# Interface generation from a continuous trap spectrum

**Lecturer:** A trap at the silicon–oxide interface exchanges electrons with the conduction band and holes with the valence band. We shall find the dark current from such traps at every energy in the gap, starting with one trap.

The conventions are these. $E$ is the trap energy, and $E_i$ is the Fermi energy at which the electron and hole densities both equal $n_i$. I write $x=(E-E_i)/kT$. The charge $q$ is positive, a generation rate is positive when pairs are created, and $J$ is the magnitude of the current density.

The premises are Boltzmann statistics for the carriers and one capture cross-section $\sigma$ and one thermal velocity $v_{th}$ for both kinds. Any trap degeneracy factor is absorbed into $E$.

## Problem 1: How fast does a trap emit?

*Find the rate $e_n$ at which a filled trap emits an electron, and the rate $e_p$ at which an empty trap emits a hole.*

**Student:** A depleted interface is far from equilibrium. Why may we use equilibrium to find these rates?

**Lecturer:** Because we take the emission coefficients to be properties of the trap and the lattice at temperature $T$, unchanged by depletion. That is a premise. Equilibrium then fixes their values, since each process must balance its reverse there.

**Solution.** In equilibrium the trap is filled with probability
$$f=\frac{1}{1+e^{(E-E_F)/kT}},\qquad \frac{1-f}{f}=e^{(E-E_F)/kT},$$
and the electron density is $n=n_i e^{(E_F-E_i)/kT}$. Capture needs an empty trap and emission a filled one, so $\sigma v_{th}n(1-f)=e_n f$. Hence
$$e_n=\sigma v_{th}n_i\,e^{(E_F-E_i)/kT}e^{(E-E_F)/kT}=r\,e^{x},\qquad r=\sigma v_{th}n_i .$$
For holes, $p=n_i e^{(E_i-E_F)/kT}$ and $\sigma v_{th}pf=e_p(1-f)$, which gives
$$e_p=r\,e^{-x}.$$

**Student:** The Fermi energy has dropped out.

**Lecturer:** It had to, if the coefficients belong to the trap. Their product is $e_ne_p=r^2$ at every trap energy: whatever a trap gains in electron emission it loses in hole emission.

## Problem 2: How many pairs does one trap generate?

*Let the interface be fully depleted, so that $n$ and $p$ are set to zero there. Find the steady pair generation rate $g(x)$ of one trap, and the time in which its occupancy settles.*

**Student:** A trap close to the conduction band has a large $e_n$. Shouldn't it be the best generator?

**Lecturer:** Ask what happens after it has emitted its electron.

**Student:** It is empty. With no free electrons to capture, it must wait for an electron from the valence band.

**Lecturer:** And that step is hole emission, at the rate $e_p$. One pair takes both steps in turn.

**Solution.** Without capture, the occupancy obeys
$$\frac{df}{dt}=e_p(1-f)-e_nf .$$
In steady state $f=e_p/(e_n+e_p)$, and the electron emission rate is
$$g=e_nf=\frac{e_ne_p}{e_n+e_p}=\frac{r}{2\cosh x}.$$
Hole emission, $e_p(1-f)$, has the same value, so $g$ counts pairs. The reciprocal $1/g=1/e_n+1/e_p$ is the sum of the two mean waiting times.

A deviation of $f$ from its steady value decays as $e^{-(e_n+e_p)t}$, with $e_n+e_p=2r\cosh x\ge 2r$. The slowest trap is the one at $x=0$, with settling time $1/(2r)$.

**Student:** So the trap at $E_i$ generates most, at $r/2$, although it settles most slowly.

**Lecturer:** Both follow from the same $\cosh x$. Moving away from $E_i$ speeds up one step and slows the other, and the slowed step limits the cycle.

Compare the pair generation rate $g$ of one trap with its emission rates $e_n$ and $e_p$, all plotted in units of $r$ against the trap energy for the fully depleted interface. Far from $E_i$ on either side, $g$ follows the lower of the two emission rates. At $E_i$, where they cross, it peaks at half their common value.

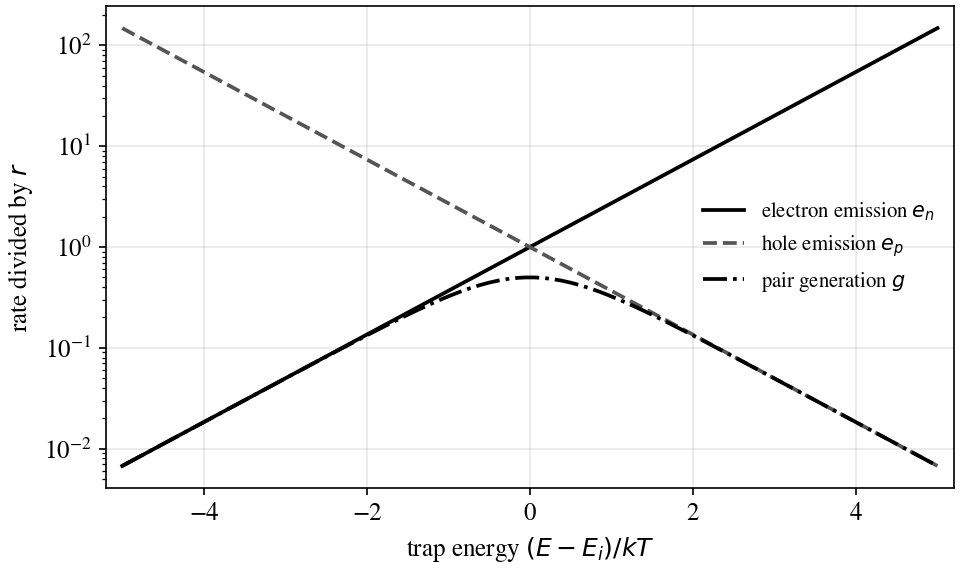

## Problem 3: What does the whole spectrum generate?

*Let there be $D_{it}$ traps per unit area and unit energy, uniform across the gap and acting independently. Find $J$.*

**Solution.** An energy interval $dE=kT\,dx$ holds $D_{it}kT\,dx$ traps per unit area. With the band edges at $x=-x_v$ and $x=x_c$, the pair generation rate per unit area is
$$G=r\,kT D_{it}\int_{-x_v}^{x_c}\frac{dx}{2\cosh x}.$$
Put $t=e^x$. Then $dx=dt/t$ and $2\cosh x=t+1/t$, so the integrand becomes $dt/(1+t^2)$ and
$$\int_{-x_v}^{x_c}\frac{dx}{2\cosh x}=\arctan e^{x_c}-\arctan e^{-x_v}
=\frac{\pi}{2}-\arctan e^{-x_c}-\arctan e^{-x_v}.$$
When both band edges lie many $kT$ from $E_i$, the last two terms vanish exponentially. If the field separates every pair, each pair contributes one charge $q$ to the current, and
$$\boxed{J=qG=\frac{\pi}{2}\,q\,\sigma v_{th}\,kT\,D_{it}\,n_i .}$$

**Student:** You have integrated over energies where there is no gap. How much current did you invent?

**Lecturer:** Let us count it. Take a temperature of 300 K and a model gap with an assumed width of 1.1 eV, with $E_i$ assumed at its middle. Then $x_c=x_v=E_g/(2kT)$, which is 21.3. The part added by the infinite limits is the fraction
$$\frac{4}{\pi}\arctan e^{-E_g/(2kT)}$$
of the boxed result, or 7.3 × 10⁻¹⁰. That is less than one part in a million.

**Student:** And where does the factor $\pi/2$ come from, physically?

**Lecturer:** From the area under $g(x)$, measured in units of $r$. The peak height is $1/2$ and the area is $\pi/2$, so the equivalent rectangle has width $\pi$ in $x$, or $\pi kT$ in energy.

## Problem 4: Which traps carry the current?

*Find the energy window about $E_i$ that supplies half of $J$, and the one that supplies nine tenths. What error results if every trap in the gap is given the rate of a midgap trap?*

**Student:** I would have done just that: multiply $D_{it}$ by the gap, then by $r/2$.

**Lecturer:** Then let us see what it costs.

**Solution.** The derivative of $\arctan(\sinh x)$ is $1/\cosh x$. The traps with $|x|<w$ therefore supply the fraction
$$F(w)=\frac{2}{\pi}\int_{-w}^{w}\frac{dx}{2\cosh x}=\frac{2}{\pi}\arctan(\sinh w).$$
Half the current requires $\sinh w=1$, so $w=\ln(1+\sqrt2)$. At 300 K this is a window of ±22.8 meV. Nine tenths requires $\sinh w=\tan(9\pi/20)$, a window of ±65.7 meV.

The midgap estimate is $E_gD_{it}\,r/2$ per unit area, whereas the integral gives $\pi kT D_{it}\,r/2$. Their ratio is $E_g/(\pi kT)$. For the model gap the estimate is too large by a factor of 13.5.

**Student:** So I may keep the midgap rate if I count $\pi kTD_{it}$ traps per unit area.

**Lecturer:** Yes. That is the boxed result read as a number of equivalent midgap traps times the rate of each. In a non-uniform spectrum, $D_{it}$ at each energy counts with the weight $g$, which falls as $e^{-|x|}$ far from $E_i$.

## Problem 5: Must the cross-sections be equal?

*Let electrons and holes have cross-sections $\sigma_n$ and $\sigma_p$, the same for all traps. Find the new $J$ for band edges many $kT$ from the generation peak.*

**Student:** If one cross-section is small, one step is slow for every trap. I expect the smaller one to set the current.

**Lecturer:** For a trap at a fixed energy near $E_i$ it does, if the two differ greatly. But we have traps at all energies. Work it out.

**Solution.** Now $e_n=\sigma_nv_{th}n_ie^{x}$ and $e_p=\sigma_pv_{th}n_ie^{-x}$. With $\delta=\tfrac12\ln(\sigma_n/\sigma_p)$,
$$\sigma_ne^x+\sigma_pe^{-x}=2\sqrt{\sigma_n\sigma_p}\,\cosh(x+\delta),$$
and therefore
$$g=\frac{e_ne_p}{e_n+e_p}=\frac{\sqrt{\sigma_n\sigma_p}\,v_{th}n_i}{2\cosh(x+\delta)}.$$
The peak has moved to $x=-\delta$ and kept its shape. In a uniform spectrum a shift leaves the integral at $\pi/2$, so
$$J=\frac{\pi}{2}\,q\sqrt{\sigma_n\sigma_p}\,v_{th}\,kT D_{it}n_i .$$

**Student:** The geometric mean, then. If electrons are captured more easily, the most active traps lie below $E_i$.

**Lecturer:** Where the lower energy slows electron emission and speeds up hole emission until the two rates match. For $\sigma_n=\sigma_p$ we recover the box, and I return to that case.

## Problem 6: How empty is fully depleted?

*Let carrier densities $n$ and $p$ remain at the interface. Find $G$, and state the condition under which the boxed result follows.*

**Student:** Surely it is enough that the carriers are few compared with the doping?

**Lecturer:** The doping has not appeared in any rate so far. See which density appears when capture is restored.

**Solution.** With capture, a trap fills at the rate $\sigma v_{th}n+e_p$ and empties at the rate $\sigma v_{th}p+e_n$. Its steady occupancy is
$$f=\frac{\sigma v_{th}n+e_p}{\sigma v_{th}(n+p)+e_n+e_p}.$$
The net electron emission is
$$g=e_nf-\sigma v_{th}n(1-f)=\frac{\sigma v_{th}(n_i^2-np)}{n+p+2n_i\cosh x}.$$
Set $\eta=(n+p)/(2n_i)$. Summing over the spectrum, with band edges far outside the range of $x$ that contributes, gives
$$G=r\,kTD_{it}\left(1-\frac{np}{n_i^2}\right)H(\eta),\qquad
H(\eta)=\int_{-\infty}^{\infty}\frac{dx}{2\cosh x+2\eta}.$$
The substitution $t=e^x$ turns $H$ into $\int_0^\infty dt/(t^2+2\eta t+1)$. Completing the square for $\eta<1$, and using partial fractions for $\eta>1$, we find
$$H=\frac{\arccos\eta}{\sqrt{1-\eta^2}}\quad(\eta<1),\qquad
H=\frac{\operatorname{arcosh}\eta}{\sqrt{\eta^2-1}}\quad(\eta>1).$$
At $\eta=0$ this is $\pi/2$, and the slope there is $-1$. Since $np\le(n+p)^2/4$, the factor in front differs from one by at most $\eta^2$. To first order in $\eta$, leftover carriers therefore lower $G$ by the fraction
$$\frac{2\eta}{\pi}=\frac{n+p}{\pi n_i}.$$
The condition is $n+p\ll \pi n_i$.

**Student:** So the yardstick is $n_i$. Does the difference from my criterion matter?

**Lecturer:** Take a model wall with an assumed $n_i$ of 10¹⁰ cm$^{-3}$, an assumed acceptor density of 10¹⁷ cm$^{-3}$ and an assumed hole density at the interface of 10¹⁵ cm$^{-3}$. Let the field sweep the electrons away, so that $n=0$. The holes amount to a fraction 0.0100 of the doping, and your criterion would call the wall depleted. Yet $H(\eta)$ is 1.5 × 10⁻⁴ times its depleted value $\pi/2$.

**Student:** The holes suppress the generation because they keep the traps empty?

**Lecturer:** Yes. With many holes present, a trap near $E_i$ that receives an electron from the valence band usually loses it to a captured hole before it can emit it upwards. And if $np=n_i^2$, as in equilibrium, the net generation vanishes for every trap.

## Problem 7: An unpassivated trench sidewall

*A square pixel is enclosed by a trench. The inner walls are 1000 nm wide and 3000 nm deep, with $D_{it}$ equal to 10¹² cm$^{-2}$ eV$^{-1}$. The temperature is 300 K. The walls are fully depleted, and every generated electron reaches the photodiode. Find the dark current density, the electron rate per pixel and the dark charge in an exposure of 20 ms.*

**Lecturer:** We keep the model gap and the assumed $n_i$, and add an assumed cross-section of 10⁻¹⁵ cm$^2$ and an assumed thermal velocity of 10⁷ cm/s. The results belong to this model wall.

**Student:** $D_{it}$ is quoted per electronvolt. Do I put $kT$ in joules?

**Lecturer:** Put it in electronvolts, so that the energy unit cancels. The charge $q$ in front stays in coulombs.

**Solution.** The factors are:

| Quantity | Value |
|---|---|
| $kT$ | 25.9 meV |
| $kTD_{it}$ | 2.59 × 10¹⁰ cm$^{-2}$ |
| $r=\sigma v_{th}n_i$ | 100 s$^{-1}$ |
| $G=(\pi/2)\,r\,kTD_{it}$ | 4.06 × 10¹² cm$^{-2}$ s$^{-1}$ |
| $J=qG$ | 6.51 × 10⁻⁷ A/cm$^2$ |

The four walls have a total area of 1.20 × 10⁻⁷ cm$^2$. The pixel collects 4.87 × 10⁵ electrons per second, which makes 9750 electrons in one exposure.

**Student:** Problem 2 assumed a steady state, but the slowest trap needs a time $1/(2r)$, which is 5 ms here. That is not short beside the exposure.

**Lecturer:** So we require the wall to have been depleted beforehand, say for $t_0$ equal to 50 ms. An occupancy starts at most one unit from its steady value. The error in the total electron emission is then at most
$$r\,kTD_{it}\int_{-\infty}^{\infty}e^{x}e^{-2rt_0\cosh x}\,dx=2\,r\,kTD_{it}\,K_1(2rt_0),$$
where $K_1$ is the modified Bessel function. Divided by $G$, this is 2.4 × 10⁻⁵. The bound decreases with time, so it covers the whole exposure that follows.

**Student:** And if a few carriers stay at the wall?

**Lecturer:** For an assumed residue $n+p$ of 10⁸ cm$^{-3}$, Problem 6 gives a reduction of 0.32 percent.

**Student:** Suppose I want no more than 100 electrons per second from the walls. Since $J$ is proportional to $D_{it}$, I scale it down to 2.1 × 10⁸ cm$^{-2}$ eV$^{-1}$. Does every pixel then meet the target?

**Lecturer:** Count the traps. By Problem 4, the walls of one pixel would hold 2.0 equivalent midgap traps on average. Our integral gives the mean over many pixels, and a single pixel holds a whole number of traps.

**Student:** Then some pixels have none that matter, and others have several.

**Lecturer:** Let the traps be placed independently at random, so that their number in any energy window follows a Poisson distribution. The window that supplies nine tenths of the mean current then holds 3.2 traps per pixel on average. The probability that it is empty is $e^{-\mu}$, with $\mu$ this average, or 3.9 percent. One trap at $E_i$ adds $r/2$, which is 50 electrons per second, so a pixel with several traps near $E_i$ exceeds the target although the mean meets it. The boxed formula sets the average dark current, and the count of traps within a few $kT$ of $E_i$ decides which pixels stand out.